# Quadrupolar vertex and piezoelectric acoustic coupling

## Premises and conventions

The host is an insulator without free carriers and without spontaneous polarisation. Nuclei are treated in the harmonic, adiabatic approximation. The elementary charge is $e_0>0$, so an electron in a potential $\phi$ has energy $-e_0\phi$. Units are SI and $\epsilon_0$ is the vacuum permittivity. The crystal has $N$ cells of volume $\Omega$, and $V=N\Omega$. Repeated Cartesian indices $a,b,c$ are summed; sums over sublattices $\kappa$ are written out.

Atom $\kappa$ in cell $l$, at $\mathbf R_l+\boldsymbol\tau_\kappa$, is displaced by
$$
u_{\kappa a}(l)=u_{\kappa a}\,e^{i\mathbf q\cdot(\mathbf R_l+\boldsymbol\tau_\kappa)} .
$$
For a phonon of frequency $\omega$ with normalised eigenvector $\xi_{\kappa a}$, $\sum_\kappa|\xi_\kappa|^2=1$, the amplitude multiplying $(\hat a_{\mathbf q}+\hat a^\dagger_{-\mathbf q})$ is
$$
u_{\kappa a}=\sqrt{\frac{\hbar}{2Nm_\kappa\omega}}\;\xi_{\kappa a}.
$$

The vertex studied here comes from the macroscopic electrostatic potential $\phi\,e^{i\mathbf q\cdot\mathbf r}$, the component at zero reciprocal-lattice vector. Between Bloch states its matrix element is
$$
g=-e_0\,\phi\,\langle u_{m,\mathbf k+\mathbf q}|u_{n\mathbf k}\rangle ,
$$
where $u_{n\mathbf k}$ is the cell-periodic part. For scattering within a nondegenerate band the modulus of the overlap tends to 1 as $q\to0$. The cell-periodic potentials and the exchange-correlation potential form a separate part of the full matrix element. Below, $g$ is written with the overlap set to 1.

## Charge response without the macroscopic field

Remove the Coulomb interaction at zero reciprocal-lattice vector from the linear response. Displacing one atom $\kappa$ by a small $u_a$ then changes the charge density, nuclei included, by $u_a f_{\kappa a}(\mathbf r)$, with $\mathbf r$ measured from that atom. The premise on $f$ is that its transform
$$
\hat f_{\kappa a}(\mathbf q)=\int d^3r\,f_{\kappa a}(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}
$$
is analytic near $\mathbf q=0$. Expanding the exponential gives
$$
\hat f_{\kappa a}(\mathbf q)=-i\,e_0q_bZ_{\kappa,ba}-\tfrac12q_bq_cQ_{\kappa a,bc}+O(q^3),
$$
$$
e_0Z_{\kappa,ba}=\int d^3r\,r_b f_{\kappa a},\qquad
Q_{\kappa a,bc}=\int d^3r\,r_br_c f_{\kappa a}.
$$
The zeroth moment vanishes because a displacement conserves charge. $Z_\kappa$ is the Born effective charge tensor, and $Q_\kappa$ is the dynamical quadrupole, with dimension charge times length. Both are real because $f$ is real.

For the displacement wave, superposition gives $\sum_l f_{\kappa a}(\mathbf r-\mathbf R_l-\boldsymbol\tau_\kappa)e^{i\mathbf q\cdot(\mathbf R_l+\boldsymbol\tau_\kappa)}$. Its coefficient of $e^{i\mathbf q\cdot\mathbf r}$ is $\hat f_{\kappa a}(\mathbf q)/\Omega$. The macroscopic charge without the field is therefore
$$
\rho^0=-\frac1\Omega\sum_\kappa\left[i\,e_0q_bZ_{\kappa,ba}+\tfrac12q_bq_cQ_{\kappa a,bc}\right]u_{\kappa a}+O(q^3u).
$$

A rigid translation of a neutral crystal carries no mean current, so it changes no polarisation:
$$
\sum_\kappa Z_{\kappa,ba}=0 .
$$

## Restoring the field: the quadrupolar vertex

With the macroscopic Coulomb term restored, electrons respond to $\phi$ with an additional charge $\Pi(\mathbf q)\phi$. The total charge obeys both
$$
\rho=\rho^0+\Pi(\mathbf q)\,\phi,\qquad \epsilon_0q^2\phi=\rho .
$$
Hence $[\epsilon_0q^2-\Pi(\mathbf q)]\phi=\rho^0$. In an insulator $\Pi$ starts at order $q^2$, and this coefficient defines the clamped-nuclei permittivity $\varepsilon^\infty$:
$$
\epsilon_0q^2-\Pi(\mathbf q)=\epsilon_0\,\mathbf q\cdot\varepsilon^\infty\cdot\mathbf q+O(q^4).
$$
There is no cubic term: the static response function is symmetric in its two positions, so $\Pi(\mathbf q)=\Pi(-\mathbf q)$. The correction to $\varepsilon^\infty$ is thus of relative order $q^2$, while the quadrupole is of relative order $q$ compared with the dipole.

Multiplying $\phi=\rho^0/(\epsilon_0\mathbf q\cdot\varepsilon^\infty\cdot\mathbf q)$ by $-e_0$ gives
$$
g=\frac{e_0}{\epsilon_0\Omega}\sum_\kappa
\frac{i\,e_0q_bZ_{\kappa,ba}+\tfrac12q_bq_cQ_{\kappa a,bc}}{\mathbf q\cdot\varepsilon^\infty\cdot\mathbf q}\,
\sqrt{\frac{\hbar}{2Nm_\kappa\omega}}\;\xi_{\kappa a}.
$$
The first term is the dipolar vertex. The second is the quadrupolar vertex $g_Q$. With $\mathbf q=q\mathbf n$, the factor $q^2$ cancels in $g_Q$. For an optical mode, whose frequency stays finite, the limit $q\to0$ is finite and can depend on $\mathbf n$.

### Zinc-blende and diamond structures

In zinc blende each site has tetrahedral symmetry. With the cubic axes as coordinates, the nonzero components of $Q_{\kappa a,bc}$ have $a,b,c$ all different and share one value $Q_\kappa$. Thus
$$
\tfrac12q_bq_cQ_{\kappa a,bc}u_{\kappa a}
=q^2Q_\kappa\left(n_yn_zu_{\kappa x}+n_zn_xu_{\kappa y}+n_xn_yu_{\kappa z}\right).
$$

In the diamond structure, inversion about a bond centre exchanges the sublattices. It reverses both displacement and position, so $f_{2a}(\mathbf r)=-f_{1a}(-\mathbf r)$. Taking moments yields $Z_2=Z_1$ and $Q_2=-Q_1$. The sum rule then forces $Z_1=Z_2=0$, but $Q_1$ may remain.

For equal masses $m$, the optical mode with unit polarisation $\hat{\boldsymbol\xi}$ has $u_1=-u_2=\tfrac12A\hat{\boldsymbol\xi}$, where $A=\sqrt{\hbar/(Nm\omega)}$. The two sublattice contributions add:
$$
g_Q=\frac{e_0Q_1A}{\epsilon_0\varepsilon^\infty\Omega}
\left(n_yn_z\hat\xi_x+n_zn_x\hat\xi_y+n_xn_y\hat\xi_z\right).
$$
Summing the squared bracket over three orthogonal polarisations gives
$$
n_y^2n_z^2+n_z^2n_x^2+n_x^2n_y^2 .
$$
This is 0 along $[100]$, $1/4$ along $[110]$ and $1/3$ along $[111]$; its average over directions is $1/5$. The quadrupolar coupling therefore survives at $Z=0$ and has no direction-independent limit.

## Martin's relation

Consider a wave in which all sublattices have the same amplitude $u_{\kappa a}=U_a$. Because the phase contains $\boldsymbol\tau_\kappa$, every atom follows the continuous field $U_ae^{i\mathbf q\cdot\mathbf r}$. To first order in $q$, this is a clamped-ion strain with amplitude
$$
\eta_{ac}=\frac i2(q_cU_a+q_aU_c).
$$
Let $\bar e_{b,ac}=\bar e_{b,ca}$ be the clamped-ion piezoelectric tensor at zero macroscopic field. Since the spontaneous polarisation is zero, local rotations induce no polarisation, and
$$
P_b=\bar e_{b,ac}\eta_{ac}=i\,\bar e_{b,ac}q_cU_a .
$$
The associated charge is $-iq_bP_b=q_bq_c\bar e_{b,ac}U_a$. In the microscopic expression for $\rho^0$ the dipole term vanishes by the sum rule. Equating the two for every $\mathbf q$ and $\mathbf U$ determines the part symmetric in $b,c$:
$$
\sum_\kappa Q_{\kappa a,bc}=-\Omega\left(\bar e_{b,ac}+\bar e_{c,ab}\right).
$$
To invert this, add the equation with $a$ and $c$ exchanged and subtract the one with $a$ and $b$ exchanged. The symmetry of $\bar e$ in its last two indices cancels all terms except $2\bar e_{b,ac}$:
$$
\bar e_{b,ac}=-\frac1{2\Omega}\sum_\kappa
\left(Q_{\kappa a,bc}+Q_{\kappa c,ab}-Q_{\kappa b,ac}\right).
$$
This is Martin's relation in the present sign convention.

A chain of period $d$ checks the sign. Let a bond whose length changes by $\delta$ transfer charge $\beta\delta$ from its left to its right atom. Under strain $\eta$, each cell gains the dipole $\beta\eta d\cdot d$, so the polarisation (dipole per length) is $\beta d\,\eta$ and $\bar e=\beta d$. Moving one atom by a unit distance to the right adds charges $-\beta,2\beta,-\beta$ at positions $-d,0,d$. Their second moment is $-2\beta d^2$. The one-dimensional relation $\bar e=-Q/(2d)$ again gives $\beta d$.

## Internal strain and the full piezoelectric tensor

In an acoustic wave the sublattices also move relative to the common displacement:
$$
u_{\kappa a}=U_a+w_{\kappa a}.
$$
The relative displacements follow from force balance. Let $\Phi$ be the force-constant matrix at $\mathbf q=0$ and zero macroscopic field, and let $\Lambda_{\kappa a,cd}\eta_{cd}$ be the force produced by clamped-ion strain. The force in a field $E_b$ is $e_0Z_{\kappa,ba}E_b$, because force and polarisation are derivatives of the same electric enthalpy. Therefore
$$
\sum_{\kappa'}\Phi_{\kappa a,\kappa'a'}w_{\kappa'a'}
=\Lambda_{\kappa a,cd}\eta_{cd}+e_0Z_{\kappa,ba}E_b .
$$
All terms displayed are of order $q$: $\eta$ contains one gradient, and $E_b=-iq_b\phi$ with $\phi$ of order $q^0$. Inertia is proportional to $\omega^2U$, hence of order $q^2$; forces from strain gradients and field gradients are of order $q^2$ too. They do not enter at this order.

The right side sums to zero over sublattices. For a stable crystal, $\Phi$ has an inverse $\mathcal G$ on displacements with $\sum_\kappa w_\kappa=0$. Another choice of the common displacement shifts all $w_\kappa$ equally, which leaves the dipole unchanged by the sum rule. In matrix notation for the index pair $\kappa a$,
$$
w=\mathcal G(\Lambda\eta+e_0Z^{T}E).
$$

The displacement field is
$$
D=\epsilon_0\varepsilon^\infty E+\bar e\,\eta+\frac{e_0}{\Omega}Zw .
$$
Substituting $w$ gives
$$
D=\epsilon_0\varepsilon^{\rm s}E+e\,\eta,
$$
$$
e=\bar e+\frac{e_0}{\Omega}Z\mathcal G\Lambda,\qquad
\varepsilon^{\rm s}=\varepsilon^\infty+\frac{e_0^2}{\epsilon_0\Omega}Z\mathcal GZ^T .
$$
Here $e_{b,ac}$ is the full, relaxed-ion piezoelectric tensor at zero field, and $\varepsilon^{\rm s}$ is the static permittivity at fixed strain.

Without free charge, $\mathbf q\cdot\mathbf D=0$. Inserting $E_b=-iq_b\phi$ in the first form of $D$ reproduces the microscopic vertex, with the quadrupole sum, the dipole of the actual $w$, and $\varepsilon^\infty$. Inserting it in the second form gives
$$
\phi=\frac{q_bq_ce_{b,ac}U_a}{\epsilon_0\,\mathbf q\cdot\varepsilon^{\rm s}\cdot\mathbf q}.
$$
The two expressions are equal. The actual $w$ contains a part driven by the macroscopic field; this part converts $\varepsilon^\infty$ into $\varepsilon^{\rm s}$ when the strain-driven part is collected into $e$.

## The $1/q$ law

At leading order, an acoustic eigenvector is $\xi_{\kappa a}=\sqrt{m_\kappa/M}\,\hat\xi_a$, with $M=\sum_\kappa m_\kappa$ and a real unit vector $\hat{\boldsymbol\xi}$. Hence
$$
U_a=\sqrt{\frac{\hbar}{2NM\omega}}\;\hat\xi_a .
$$
Let $\omega=v q$, where $v$ is the sound velocity for the chosen direction and polarisation. It includes the force of the accompanying electric field. With mass density $\varrho=M/\Omega$, so that $NM=\varrho V$,
$$
|g|^2=\frac{\hbar e_0^2}{2\varrho V v\,\epsilon_0^2}\,
\frac{\left(n_bn_ce_{b,ac}\hat\xi_a\right)^2}{(\mathbf n\cdot\varepsilon^{\rm s}\cdot\mathbf n)^2}\,
\frac1q .
$$
The potential per unit displacement is independent of $q$; the factor $1/q$ comes from the squared zero-point amplitude. The law holds to leading order for directions and polarisations with a nonzero numerator.

## Zinc blende along $[110]$

For zinc blende, $e_{b,ac}=e_{14}$ when all indices differ, and zero otherwise. This corresponds to $P_x=2e_{14}\eta_{yz}$. Martin's relation becomes
$$
\bar e_{14}=-\frac{Q_1+Q_2}{2\Omega}.
$$
Place atom 1 at the origin and a neighbouring atom 2 at $\tfrac{a_0}{4}(1,1,1)$, where $a_0$ is the cubic lattice constant and $\Omega=a_0^3/4$. Let $Z_1=-Z_2=Z$. The relative displacement $\mathbf w=\mathbf w_1-\mathbf w_2$ obeys
$$
w_x=2\gamma\eta_{yz}+\frac{e_0Z}{K}E_x
$$
and its cyclic forms. Here $K=\mu\omega_{\rm TO}^2$, $\mu=m_1m_2/(m_1+m_2)$, and $\omega_{\rm TO}$ is the optical frequency without a macroscopic field.

Write $\gamma=\zeta a_0/4$. At $\zeta=1$ and zero field, the bond vector in units of $a_0/4$ becomes $(1-2\eta_{yz},1+\eta_{yz},1+\eta_{yz})$. Its length has no first-order change, so $\zeta=1$ means unstretched bonds, while $\zeta=0$ means no internal displacement. Substitution into $D$ gives
$$
e_{14}=\bar e_{14}+\frac{e_0Z\gamma}{\Omega},\qquad
\varepsilon^{\rm s}=\varepsilon^\infty+\frac{e_0^2Z^2}{\epsilon_0\Omega K}.
$$

Take $\mathbf n=(1,1,0)/\sqrt2$ and $\mathbf U=U\hat{\mathbf z}$. Then $n_bn_ce_{b,zc}=2n_xn_ye_{14}=e_{14}$. The strain and the field give
$$
\mathbf w=iq\,s\,\mathbf n,\qquad s=\gamma U-\frac{e_0Z}{K}\phi .
$$
The microscopic and macroscopic forms of the coupling are
$$
g=\underbrace{\frac{e_0(Q_1+Q_2)U}{2\epsilon_0\varepsilon^\infty\Omega}}_{g_Q}
\;\underbrace{-\,\frac{e_0^2Zs}{\epsilon_0\varepsilon^\infty\Omega}}_{g_D}
=-\frac{e_0e_{14}U}{\epsilon_0\varepsilon^{\rm s}} .
$$

## Numerical illustration

Consider a model zinc-blende crystal with the atomic masses of silicon, 28.085 amu on sublattice 1, and carbon, 12.011 amu on sublattice 2. The remaining material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $a_0$ | 4.4 Å |
| $Z$ | 2.7 |
| $Q_1/e_0$ | 3.0 Å |
| $Q_2/e_0$ | −1.0 Å |
| $\zeta$ | 0.5 |
| $\varepsilon^\infty$ | 6.5 |
| $\omega_{\rm TO}$ | 1.5 × 10¹⁴ s$^{-1}$ |
| $v$ for the chosen mode | 8000 m/s |

The quadrupole sum gives $\bar e_{14}=$ −0.752 C/m². Internal strain contributes 1.12 C/m², so the full coefficient is $e_{14}=$ 0.365 C/m². The static permittivity is $\varepsilon^{\rm s}=$ 9.66.

At $q=$ 0.1 nm$^{-1}$, the amplitude is $\sqrt N\,U=$ 31.5 pm. The vertex contributions are:

| Contribution | Value (meV) |
|---|---|
| $\sqrt N\,g_Q$ | 411 |
| $\sqrt N\,g_D$ | −546 |
| $\sqrt N\,g$ | −134 |

The quadrupolar and dipolar parts have opposite signs, and their sum agrees with the macroscopic formula. Dropping the quadrupole while keeping the same displacements would multiply the coupling by 4.06. Using the full $e_{14}$ with $\varepsilon^\infty$ in place of $\varepsilon^{\rm s}$ would multiply it by 1.49. These values belong to the model crystal. For this mode, $N|g|^2=$ 1800 meV² nm$^{-1}$ divided by $q$.

The total coupling changes sign at $\zeta=$ 0.337, where the dipolar part exactly cancels the quadrupolar part and $e_{14}=0$. The curves show $\sqrt N\,g_Q$, $\sqrt N\,g_D$ and their sum against $\zeta$ for the $[110]$ mode polarised along $\hat{\mathbf z}$, with $q=$ 0.1 nm$^{-1}$ and all other parameters, including $v$, held at the values above. The quadrupolar part does not depend on $\zeta$, whereas the dipolar part is nonzero even at $\zeta=0$, because the macroscopic field still displaces the sublattices.

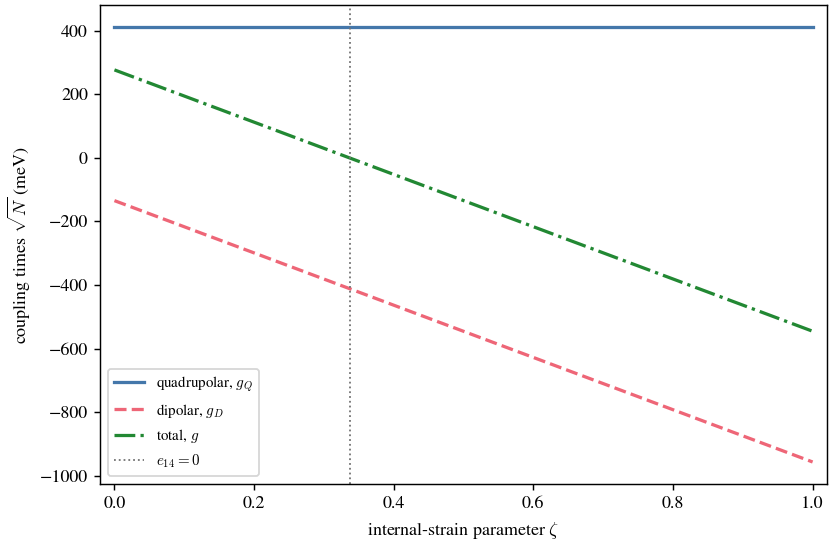

